# Oxygen chemical potential from gas temperature and pressure: limits and scaling

**Problem.** A surface exchanges oxygen with O$_2$ gas at 600 K, at partial pressures from 1 × 10⁻¹⁰ mbar to 1 bar. Find $\Delta\mu_{\rm O}(T,p)$, its dimensionless form, its limits with their leading corrections, and its crossovers. Then locate the pressure at which an oxygen-covered surface phase becomes stable.

**Premises and data.** The gas is ideal and obeys Boltzmann counting, except where part (c) adds a virial term. Its molecules are rigid rotors and harmonic oscillators of mass $m$ = 32 amu. The model assigns them these assumed parameters:

- rotational temperature $\theta_r$ = 2 K, with odd $J$ levels alone occupied;
- vibrational temperature $\theta_v$ = 2300 K;
- electronic degeneracy $g$ = 3, without splitting or coupling to rotation.

All numerical results belong to this model. The symbol $k$ is the Boltzmann constant, and $p$ is the partial pressure of the molecules. The energy $E_0$ is that of a molecule at rest in its vibrational ground state, so it includes the zero-point energy. Rotational energies $J(J+1)k\theta_r$ are counted from $E_0$. The convention is

$$\Delta\mu_{\rm O}=\mu_{\rm O}-\tfrac12E_0 .$$

## (a) The chemical potential (5 marks)

Exchange equilibrium, O$_2\rightleftharpoons$ 2 O, requires $\mu_{\rm O}=\tfrac12\mu_{{\rm O}_2}$.

For $N$ molecules with single-molecule partition function $q$, Stirling's formula gives $F=-kT[N\ln(q/N)+N]$. Differentiation at fixed $T$ and $V$ gives $\mu_{{\rm O}_2}=-kT\ln(q/N)$.

The momentum integral gives the translational factor $V/\lambda^3$, with

$$\lambda=\frac{h}{\sqrt{2\pi mkT}} .$$

The vibrational levels form a geometric series, $z_v=1/(1-e^{-\theta_v/T})$. For $T\gg\theta_r$ the odd rotational levels give $z_r=T/(2\theta_r)$, as part (d) derives. With $V/N=kT/p$,

$$\boxed{\Delta\mu_{\rm O}=\frac{kT}{2}\ln\frac{p}{p_0(T)},\qquad p_0=\frac{kT}{\lambda^3}\,\frac{T}{2\theta_r}\,\frac{g}{1-e^{-\theta_v/T}}}\tag{1}$$

The factor $\tfrac12$ in front converts from a molecule to an atom. The factor 2 beside $\theta_r$ comes from the missing even levels.

## (b) Dimensional analysis (3 marks)

The seven quantities $\Delta\mu_{\rm O}$, $kT$, $p$, $m$, $h$, $k\theta_r$ and $k\theta_v$ contain three independent dimensions. They form four dimensionless groups, so

$$\frac{\Delta\mu_{\rm O}}{kT}=\Phi\!\left(\frac{p\lambda^3}{kT},\frac{\theta_r}{T},\frac{\theta_v}{T};g\right).$$

Equation (1) supplies $\Phi$. If a parameter $X$ other than $p$ is multiplied by $s$ at fixed $T$, and $p_0\propto X^\nu$, then $\Delta\mu_{\rm O}$ changes by $-\tfrac12\nu kT\ln s$.

| Parameter $X$ | Exponent $\nu$ |
|---|---|
| $m$, at fixed $\theta_r,\theta_v$ | $3/2$ |
| $\theta_r$, for $\theta_r\ll T$ | $-1$ |
| $g$ | $1$ |
| $\theta_v$, for $\theta_v\gg T$ | $0$ |
| $\theta_v$, for $\theta_v\ll T$ | $-1$ |

At 600 K, doubling $\theta_r$ raises $\Delta\mu_{\rm O}$ by 17.9 meV. The electronic degeneracy lowers it by 28.4 meV relative to $g=1$.

## (c) Small and large pressure (4 marks)

**Ideal regime.** At fixed $T$, equation (1) is a straight line in $\ln p$. Each decade of pressure contributes

$$\frac{kT}{2}\ln 10,$$

which is 59.5 meV at 600 K. As $p\to0$, $\Delta\mu_{\rm O}$ tends to $-\infty$ logarithmically.

**Leading interaction correction.** Let $v$ be the volume per molecule and let the equation of state be $pv=kT(1+B/v)$. Its root that becomes ideal at low pressure is

$$v=\frac{kT}{2p}\left(1+\sqrt{1+\frac{4Bp}{kT}}\right)=\frac{kT}{p}+B+O(p).$$

Since $(\partial\mu_{{\rm O}_2}/\partial p)_T=v$, integration of the non-ideal part from zero pressure gives

$$\delta_B\Delta\mu_{\rm O}=\tfrac12Bp+O(p^2).$$

For an assumed $B$ = 0.05 nm³ this is 0.0156 meV at 1 bar. The linear term would reach $kT/2$ at $p_B=kT/B$ = 1.66 × 10⁸ Pa, which sets the crossover scale to an interacting gas.

**Quantum counting.** In the Boltzmann gas, a single-molecule state at energy $\epsilon$ above $E_0$ has mean occupation $(p/p_0)e^{-\epsilon/kT}$. Boltzmann counting therefore requires $p\ll p_0$.

Here $p_0$ = 1.91 × 10¹⁵ Pa, and $p/p_0$ = 5.25 × 10⁻¹¹ at 1 bar. The interaction scale $p_B$ lies below $p_0$. The formal zero of $\Delta\mu_{\rm O}$ at $p=p_0$ is thus outside the ideal-gas premises of this model.

The mass enters the same criterion through $p_0\propto m^{3/2}$. Large $m$ favours Boltzmann counting. Small $m$ at fixed $p$, $T$, $\theta_r$ and $\theta_v$ leads towards quantum counting, with the crossover at $m(p/p_0)^{2/3}$.

## (d) Small and large rotational temperature (5 marks)

**$\theta_r\ll T$.** Put $a=\theta_r/T$ and $f(J)=(2J+1)e^{-aJ(J+1)}$. The required sum is $z_r=f(1)+f(3)+\dots$. Around each odd $J$, a cell of width 2 gives

$$\int_{J-1}^{J+1}f(x)\,dx=2f(J)+\tfrac13f''(J)+\dots$$

Summing over the cells, and replacing the sum of $f''$ by $\tfrac12\int_0^\infty f''dx=-\tfrac12f'(0)$ at this order, gives

$$z_r=\frac12\int_0^\infty f\,dx+\frac{f'(0)}{12}+\dots$$

The integral is $1/a$ and $f'(0)=2-a$. The next terms contain third and higher odd derivatives at zero, which are of order $a$ or smaller. Hence

$$z_r=\frac{T}{2\theta_r}\left[1+\frac{\theta_r}{3T}+O\!\left(\frac{\theta_r^2}{T^2}\right)\right],\qquad \delta_r\Delta\mu_{\rm O}=-\frac{k\theta_r}{6}.$$

The leading shift is independent of temperature and pressure. Its magnitude is 0.0287 meV.

**$\theta_r\gg T$.** The levels $J=1$ and $J=3$ give

$$z_r=3e^{-2\theta_r/T}\left(1+\tfrac73e^{-10\theta_r/T}+\dots\right).$$

With $z_v=1$, and with the gas still ideal and subject to Boltzmann counting,

$$\Delta\mu_{\rm O}=k\theta_r-\frac{kT}{2}\ln\frac{3gkT}{p\lambda^3}-\frac76kTe^{-10\theta_r/T}+\dots$$

The term $k\theta_r$ is half the energy of the lowest allowed rotational level.

**Crossover.** Define it by equal populations of $J=1$ and $J=3$:

$$T_r=\frac{10\,\theta_r}{\ln(7/3)} .$$

This is 23.6 K, below the stated gas temperature.

## (e) Small and large vibrational temperature (3 marks)

**$\theta_v\gg T$.** Expansion of $z_v$ gives $1+e^{-\theta_v/T}+\dots$, hence

$$\delta_v\Delta\mu_{\rm O}=-\frac{kT}{2}e^{-\theta_v/T}.$$

At 600 K its magnitude is 0.559 meV. This is larger than both the rotational correction and the virial correction at 1 bar.

**$\theta_v\ll T$.** Now $z_v=(T/\theta_v)[1+\theta_v/(2T)+\dots]$, and the vibrational part of $\Delta\mu_{\rm O}$ is

$$-\frac{kT}{2}\ln\frac{T}{\theta_v}-\frac{k\theta_v}{4}+\dots$$

The second term cancels the zero-point energy per atom, $k\theta_v/4$, if the potential minimum replaces $E_0$ as reference.

**Crossover.** The leading forms $z_v=1$ and $z_v=T/\theta_v$ meet at $T=\theta_v$, which is 2300 K.

## (f) Temperature scaling at fixed pressure (4 marks)

For $\theta_r\ll T\ll\theta_v$, equation (1) gives $p_0\propto T^{7/2}$: translation contributes $5/2$ and rotation contributes 1. For $T\gg\theta_v$, vibration adds another power, so $p_0\propto T^{9/2}$. The crossover is again at $\theta_v$.

Between these limits, differentiation of (1) gives

$$\left(\frac{\partial\Delta\mu_{\rm O}}{\partial T}\right)_p=\frac{\Delta\mu_{\rm O}}{T}-\frac k2\left[\frac72+\frac{\theta_v/T}{e^{\theta_v/T}-1}\right].$$

For $p<p_0$ both contributions are negative, so heating lowers $\Delta\mu_{\rm O}$. At 600 K the slope is −1.17 meV/K at 1 bar and −2.46 meV/K at the lowest pressure.

At 1 bar, equation (1) gives −0.274 eV at 300 K and −1.10 eV at 1000 K.

## (g) Numbers for the stated pressure range (3 marks)

At 600 K, $kT$ = 51.7 meV and $\lambda$ = 12.6 pm. Equation (1) gives:

| $p$ (Pa) | $p$ (mbar) | $\Delta\mu_{\rm O}$ (eV) |
|---|---|---|
| 10⁻⁸ | 1.00 × 10⁻¹⁰ | −1.39 |
| 10⁻⁴ | 1.00 × 10⁻⁶ | −1.15 |
| 1 | 0.0100 | −0.910 |
| 10⁵ | 1000 | −0.612 |

The range covers 13 decades of pressure and 0.774 eV of chemical potential.

**Equivalent temperature.** Let the gas at 1 bar and temperature $T'$ have the same $\Delta\mu_{\rm O}$ as the gas at $T$ = 600 K and the lowest pressure $p_{\rm low}$. Then

$$T'\ln\frac{p_0(T')}{1\ {\rm bar}}=T\ln\frac{p_0(T)}{p_{\rm low}} .$$

The numerical root is $T'$ = 1220 K.

## (h) Crossover between surface phases (3 marks)

Compare a clean surface with one covered phase. Let the energy gained per adsorbed O atom, relative to $\tfrac12E_0$, be an assumed $\varepsilon_b$ = 1.0 eV. Surface free energies are replaced by energies in this model.

Adding an atom from the gas changes the surface grand potential by $-\varepsilon_b-\Delta\mu_{\rm O}$. The covered phase is therefore stable for $\Delta\mu_{\rm O}>-\varepsilon_b$. Equation (1) turns equality into

$$p_c=p_0(T)\,e^{-2\varepsilon_b/kT}.$$

At 600 K, $p_c$ = 0.0302 Pa, or 3.02 × 10⁻⁴ mbar, which lies inside the stated range. Below $p_c$ the clean surface is stable; above it the covered phase is stable.

Within the stated pressure range, the line for 600 K crosses $-\varepsilon_b$ at $p_c$, whereas the line for 300 K stays above $-\varepsilon_b$ and that for 1000 K stays below it. The lines show $\Delta\mu_{\rm O}$ from equation (1) against $p$ at these three temperatures, with $\varepsilon_b$ = 1.0 eV and the molecular parameters held fixed.

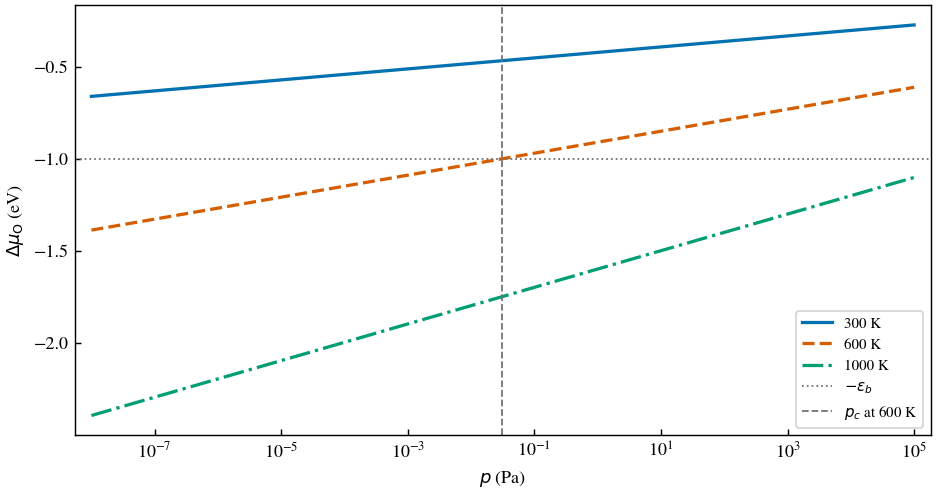

A change $\delta\varepsilon_b$ multiplies $p_c$ by $e^{-2\delta\varepsilon_b/kT}$. For an assumed increase of 0.1 eV, the transition pressure falls by a factor of 47.9.